FLOPPY-MODE FRACTION OF A BOROSILICATE POLISHING OXIDE

Result

Let x be the fraction of network cations (silicon plus boron) that are trigonal boron with three bridging oxygens. All other cations have four bridges, and there are no terminal oxygens. With fixed bond lengths, fixed shapes of the bonds around each cation and free angles at oxygen, the fraction of floppy modes is

f = x/(6 − x), 0 ≤ x ≤ 1.

Each trigonal boron contributes 3/2 floppy modes; each four-bridge cation contributes none. Here f measures weakening as the excess of degrees of freedom over constraints. It is not a removal rate.

For a glass of m B₂O₃ and (1 − m) SiO₂, with m the mole fraction and all boron trigonal, x = 2m/(1 + m), and therefore

f = m/(3 + 2m).

Conventions and premises

A floppy mode is a displacement pattern that violates no constraint to first order. Constraints belonging to different bonds and cations are taken as linearly independent. The count is per cation in a large film, so surface terms and the six rigid motions of the whole film drop out.

Proof

1. Degrees of freedom. A cation with r bridges owns half of each bridging oxygen, hence 1 + r/2 atoms and 3 + 3r/2 degrees of freedom.

2. Stretching. Each cation has r bonds, which give r constraints.

3. Angles. The directions of r bonds have 2r coordinates. Three of these describe a common rotation, which leaves 2r − 3 coordinates of shape.

For r = 4 this is 5. The six bond angles of a regular tetrahedron obey one linear relation: the four unit bond vectors sum to zero, so the squared length of their sum is at its minimum and the sum of the six cosines is stationary. The Gram matrix of the six angle gradients has one zero eigenvalue and five positive ones, so the angles supply exactly 5 independent constraints.

For r = 3 the number is 3. In planar boron the three angles add up to 2π to first order, so two are independent. The third constraint holds boron in the plane of its oxygens.

4. Balance. The floppy modes per cation are

3 + 3r/2 − r − (2r − 3) = 6 − 3r/2,

which is 0 for r = 4 and 3/2 for r = 3. The average over the film is 3x/2. The average number of degrees of freedom is 9 − 3x/2. Their ratio is x/(6 − x).

Question

A model borosilicate film contains 10 mol% B₂O₃, all of its boron trigonal. Thus x = 0.182 and f = 3.12 %. How does f respond when one condition is changed and the rest of the model is kept?

A. The B₂O₃ content is raised to 15 mol%.
B. An assumed share t = 50 % of the boron acquires a fourth bridge. The oxygen for the new bridges comes with a compensating oxide, whose metal ions are left out of both counts.
C. Each boron is replaced by phosphorus with three bridges and one terminal oxygen. The four bonds of phosphorus have fixed lengths and a fixed tetrahedral shape.
D. Boron loses the constraint that holds it in the plane of its oxygens.
E. An assumed share y = 5 % of the bridging oxygens acquires a fixed angle, each adding one independent constraint.

Answer by reasoning

Two numbers decide each case: the floppy modes and the atoms, since every atom brings three degrees of freedom.

A. Up. The number of floppy modes per mole of oxide units grows in proportion to m. The number of atoms grows too, because B₂O₃ has five atoms and SiO₂ has three. So f rises by a smaller factor than m.

B. Down. The floppy modes fall to the share 1 − t, while each new bridge adds half an oxygen per converted boron. So f falls below 1 − t times its old value.

C. Down. Phosphorus with its share of oxygen has 3 + 9/2 + 3 = 21/2 degrees of freedom and 4 + 5 = 9 constraints. It carries 3/2 floppy modes, as boron does. The terminal oxygen adds an atom without changing the number of floppy modes, so the same number is divided by a larger total.

D. Up. The modes per boron go from 3/2 to 5/2 and the atoms stay the same. So f grows by the factor 5/3 at every x > 0.

E. Down. Each fixed oxygen angle removes one mode. Oxygens make up at most two thirds of the atoms, and each atom has three degrees of freedom, so f drops by at most 2y/9.

Answer by calculation

A. With the new mole fraction m′,
f = m′/(3 + 2m′) = 4.55 %.
The factor is 1.45, against 1.50 for the B₂O₃ content.

B. The trigonal fraction becomes x(1 − t), so
f = x(1 − t)/[6 − x(1 − t)] = 1.54 %.
The factor is 0.492, against 1 − t = 0.500.

C. The degrees of freedom per cation are 9(1 − x) + 21x/2 = 9 + 3x/2, so
f = x/(6 + x) = 2.94 %.
The factor is (6 − x)/(6 + x) = 0.941.

D. The floppy modes per cation are 5x/2, so
f = 5x/[3(6 − x)] = 5.21 %.
The factor is 5/3.

E. There are (4 − x)/2 oxygens per cation. The floppy modes become 3x/2 − y(4 − x)/2, so
f = [3x − y(4 − x)]/[3(6 − x)] = 2.03 %.
The drop is 1.09 percentage points, against the bound 2y/9 = 1.11 percentage points.
The count reaches zero at y = 3x/(4 − x) = 14.3 %. Above this share the constraints outnumber the degrees of freedom, so they cannot all be independent and the formula no longer applies.

Summary of the responses, in percentage points of f

A, more B₂O₃: 1.42
B, fourth bridge on part of the boron: −1.59
C, phosphorus with a terminal oxygen: −0.184
D, boron free to leave its plane: 2.08
E, some oxygen angles fixed: −1.09

Case C shows that the number of bridges alone does not determine f. Boron and phosphorus both have three bridges and carry the same number of floppy modes, but the terminal oxygen changes the denominator from 6 − x to 6 + x.

Do the three changes that lower f keep their order at other B₂O₃ contents? The plot shows f against m for the unchanged film and for cases B, C and E, with t = 50 % and y = 5 % held fixed. They do not: E gives the lowest f at the smallest contents shown and B at larger ones, while C, the weakest of the three at first, falls below E toward the right.

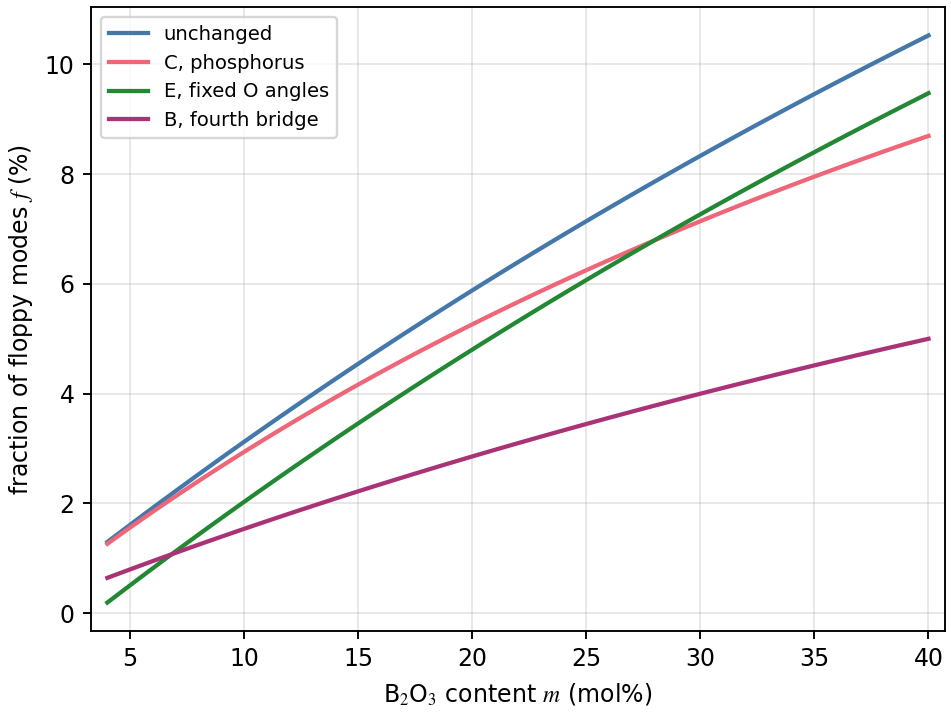

